# Symmetric surface wave in a sheath-plasma-sheath gap

## The cavity

**Lecturer:** Two wide metal plates face each other across a gap. The plasma fills $|z|<d$, so $d$ is its half-thickness, and a vacuum sheath of width $s$ lies between each plasma edge and its plate. The plates sit at $z=\pm(d+s)$. The wave runs along $x$, nothing depends on $y$, and the fields vary as $e^{i(\omega t-kx)}$.

**Student:** And the plasma is a dielectric?

**Lecturer:** Yes, a uniform one. With fixed ions and no collisions its relative permittivity is

$$\varepsilon_p=1-\frac{\omega_p^2}{\omega^2}=1-\frac{1}{k_0^2\delta^2},\qquad \omega_p^2=\frac{n_e e^2}{\varepsilon_0 m_e},\quad \delta=\frac{c}{\omega_p},\quad k_0=\frac{\omega}{c}.$$

We want the symmetric mode, with $H_y$ and $E_z$ even in $z$, and with $k>k_0$. We take $k\delta\ll1$ and $ks\ll1$. Since $k_0<k$, this makes $k_0\delta\ll1$, so the plasma is dense: $\varepsilon_p$ is large and negative.

**Student:** My case is an HBr plasma at 100 MHz in a 30 mm gap. Where does the HBr enter?

**Lecturer:** Through the electron density $n_e$, because the ions are fixed and collisions are left out. Let us assume $n_e=$ 10¹¹ cm$^{-3}$ and $s=$ 1 mm. The gap is $2(d+s)$, so $d=$ 14 mm. The skin depth is $\delta=$ 16.8 mm.

## Wrong attempt: the full thickness in place of the half-thickness

**Lecturer:** The attempt you brought ends in a wrong answer. Put it on the board as it stands, and we will find the line.

**Student:** In each layer Maxwell's equations give

$$E_x=\frac{i}{\omega\varepsilon_0\varepsilon}\frac{\partial H_y}{\partial z},\qquad E_z=-\frac{k}{\omega\varepsilon_0\varepsilon}H_y,\qquad \frac{\partial^2H_y}{\partial z^2}=(k^2-\varepsilon k_0^2)H_y .$$

The even solution in the plasma is $H_y=A\cosh\alpha_pz$, with $\alpha_p^2=k^2-\varepsilon_pk_0^2$. In the upper sheath $E_x$ must vanish at the plate, so $H_y=B\cosh[\alpha_0(d+s-z)]$, with $\alpha_0^2=k^2-k_0^2$.

Then I match $H_y$ and $E_x$ at the plasma edge. The plasma is $2d$ thick, so I wrote

$$\alpha_0\tanh\alpha_0s=-\frac{\alpha_p}{\varepsilon_p}\tanh(2\alpha_pd)\qquad\textbf{(wrong)}$$

For small $k\delta$ and $ks$ this becomes

$$k^2=k_0^2\left[1+\frac{\delta}{s}\tanh\frac{2d}{\delta}\right]\qquad\textbf{(wrong)}$$

**Student:** I don't see what is wrong with it. At high density it gives $k=k_0\sqrt{1+\delta/s}$, which is the right limit.

**Lecturer:** That limit cannot test your thickness. For $\delta\ll d$ the hyperbolic tangent tends to 1 whether its argument is $d/\delta$ or $2d/\delta$. We need a test that feels how much plasma there is.

## The symptom: more magnetic flux than the gap can hold

**Lecturer:** Integrate the $y$ component of Faraday's law from plate to plate. $E_x$ is continuous at the plasma edges and vanishes at the plates, so its derivative integrates to zero:

$$ik\int E_z\,dz=-i\omega\mu_0\int H_y\,dz .$$

Insert your expression for $E_z$:

$$k^2\int\frac{H_y}{\varepsilon}\,dz=k_0^2\int H_y\,dz .$$

**Student:** That holds for any density?

**Lecturer:** It does for this layered model, as no small parameter has been used. Now call the integral of $H_y$ over the plasma $P$ and the integral over both sheaths $Q$. Then

$$k^2\left(Q-\frac{P}{|\varepsilon_p|}\right)=k_0^2(P+Q).$$

To leading order in $k_0\delta$, $1/|\varepsilon_p|=k_0^2\delta^2$, and so

$$\frac{k^2}{k_0^2}=1+(1+k^2\delta^2)\frac{P}{Q}\;\to\;1+\frac{P}{Q}\qquad(k\delta\ll1).$$

**Student:** I still need the field to find $P$.

**Lecturer:** You need a bound, and your own cosine supplies it. I mean the hyperbolic one: $\cosh\alpha_pz$ is largest at the plasma edge, so $P\le2d\,H_y(d)$. In the thin sheaths $H_y$ is uniform to leading order, so $Q=2s\,H_y(d)$. Therefore

$$\frac{k^2}{k_0^2}\le1+\frac{d}{s}.$$

For your gap the right side is 15. What does your formula give for the left?

**Student:** It gives 16.6. That is above the bound.

**Lecturer:** So your wave needs more magnetic flux than the gap would hold if $H_y$ kept its edge value throughout the plasma. At low density, $d\ll\delta$, your formula tends to $1+2d/s$. That is the flux of a plasma twice as thick as yours.

## The faulty line

**Student:** But the plasma *is* $2d$ thick. The wave fills all of it. Why should half of it count?

**Lecturer:** All of it counts. The question is what the argument of the hyperbolic cosine measures. Where is $z=0$?

**Student:** In the midplane.

**Lecturer:** And where is the upper plasma edge, at which you match the fields?

**Student:** At $z=d$. I put $z=2d$ into $\cosh\alpha_pz$.

**Lecturer:** That is the faulty line: $\tanh(2\alpha_pd)$ in the matching condition. The point $z=2d$ is not the edge. The lower half of the plasma is already accounted for by choosing the even solution, which makes $E_x$ vanish in the midplane.

**Student:** Then let me rescue my version. There are two sheaths as well. If I use $2d$ for the plasma, I should use $2s$ for the sheaths, and the term becomes $(\delta/2s)\tanh(2d/\delta)$. At low density that gives $d/s$, within your bound.

**Lecturer:** The low-density limit comes out right, but the formula does not. Put $u=d/\delta$ and use

$$\tfrac12\tanh2u=\frac{\tanh u}{1+\tanh^2u}.$$

Your rescued term is smaller than $(\delta/s)\tanh u$ by the factor $1+\tanh^2u$. For $\delta\ll d$ that factor tends to 2, and you would lose the high-density limit you defended a moment ago.

## The mended derivation

**Student:** Then I match at $z=d$. Continuity of $H_y$ and of $E_x$ gives

$$A\cosh\alpha_pd=B\cosh\alpha_0s,\qquad \frac{\alpha_p}{\varepsilon_p}A\sinh\alpha_pd=-\alpha_0B\sinh\alpha_0s .$$

Dividing the second by the first,

$$\alpha_0\tanh\alpha_0s=-\frac{\alpha_p}{\varepsilon_p}\tanh\alpha_pd .$$

**Lecturer:** The lower edge gives the same condition by symmetry. Now use the premises, one at a time.

**Student:** First the sheath. Since $\alpha_0<k$, $\alpha_0s$ is small, and the left side becomes $\alpha_0^2s=(k^2-k_0^2)s$.

Then the plasma. From the definition,

$$\alpha_p^2=\frac{1}{\delta^2}+k^2-k_0^2\;\to\;\frac1{\delta^2},\qquad -\frac1{\varepsilon_p}\;\to\;k_0^2\delta^2 .$$

The right side becomes $k_0^2\delta\tanh(d/\delta)$, and therefore

$$\boxed{k^2=k_0^2\left[1+\frac{\delta}{s}\tanh\frac d\delta\right]}$$

**Lecturer:** Check it against the flux.

**Student:** With $H_y\propto\cosh(z/\delta)$ in the plasma,

$$P=\frac{H_y(d)}{\cosh(d/\delta)}\int_{-d}^{d}\cosh\frac z\delta\,dz=2\delta\tanh\frac d\delta\;H_y(d).$$

With $Q=2s\,H_y(d)$, $1+P/Q$ is the bracket in the box. The full thickness went into the integral, and the half-thickness came out in the argument.

**Lecturer:** And the low-density limit?

**Student:** For $d\ll\delta$, $\tanh(d/\delta)\to d/\delta$, so

$$k\to k_0\sqrt{1+\frac ds}.$$

The skin depth has dropped out, and the bound is reached because $H_y$ is now uniform across the plasma.

**Lecturer:** Low density here means $\delta\gg d$ while $k\delta$ is still small. If you thin the plasma until $k\delta$ is no longer small, you have left the premises of the box.

## The size of the error

**Student:** Before I accept the numbers: is $k\delta$ small enough in my case? If your approximation is off by as much as my slip, we have gained nothing.

**Lecturer:** A fair demand. The box gives $k\delta=$ 0.124 and $ks=$ 0.00740. Solving the mended matching condition numerically, without the small-parameter steps, gives a $k$ that differs from the box by 0.60 %. Your slip raises $k$ by 15.6 %, which is more.

**Student:** And in lengths?

**Lecturer:** The wavelength along the plates is $\lambda=2\pi/k$. In free space it would be 3000 mm. The table repeats the comparison for two further assumed densities, with the same frequency, gap and sheath width.

| $n_e$ (cm$^{-3}$) | $\delta$ (mm) | $\lambda$, mended (mm) | $\lambda$, wrong (mm) | Excess of wrong $k$ (%) |
|---|---|---|---|---|
| 5 × 10¹⁰ | 23.8 | 814 | 660 | 23.3 |
| 10¹¹ | 16.8 | 849 | 735 | 15.6 |
| 10¹² | 5.31 | 1200 | 1190 | 0.432 |

**Student:** So at the highest density in the table my formula would also have passed your flux test.

**Lecturer:** It would. There it gives $k^2/k_0^2=$ 6.31, below the bound of 15. The slip shrinks down the table because $\tanh(d/\delta)$ and $\tanh(2d/\delta)$ both approach 1.

Your curve starts above the flux bound, drops through it as the density rises and then merges with the mended curve, which stays below the bound throughout. Plotted is $k^2/k_0^2$ from the two formulas against $n_e$, with the gap held at 30 mm and the sheath width at 1 mm.

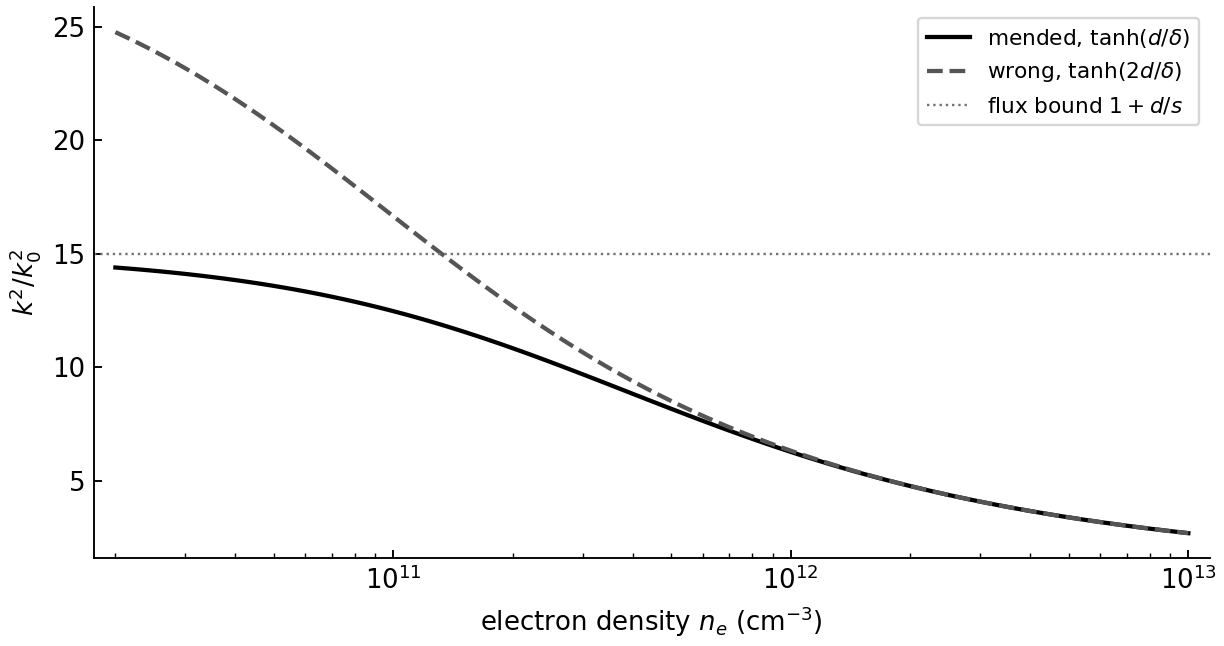

**Student:** And towards low density?

**Lecturer:** The ratio of your $k$ to the mended one tends to

$$\sqrt{\frac{1+2d/s}{1+d/s}}<\sqrt2 .$$

For your gap and the assumed sheath width this limit is 1.39. In the case you came with, a quarter wavelength is 212 mm, and your formula made it 184 mm.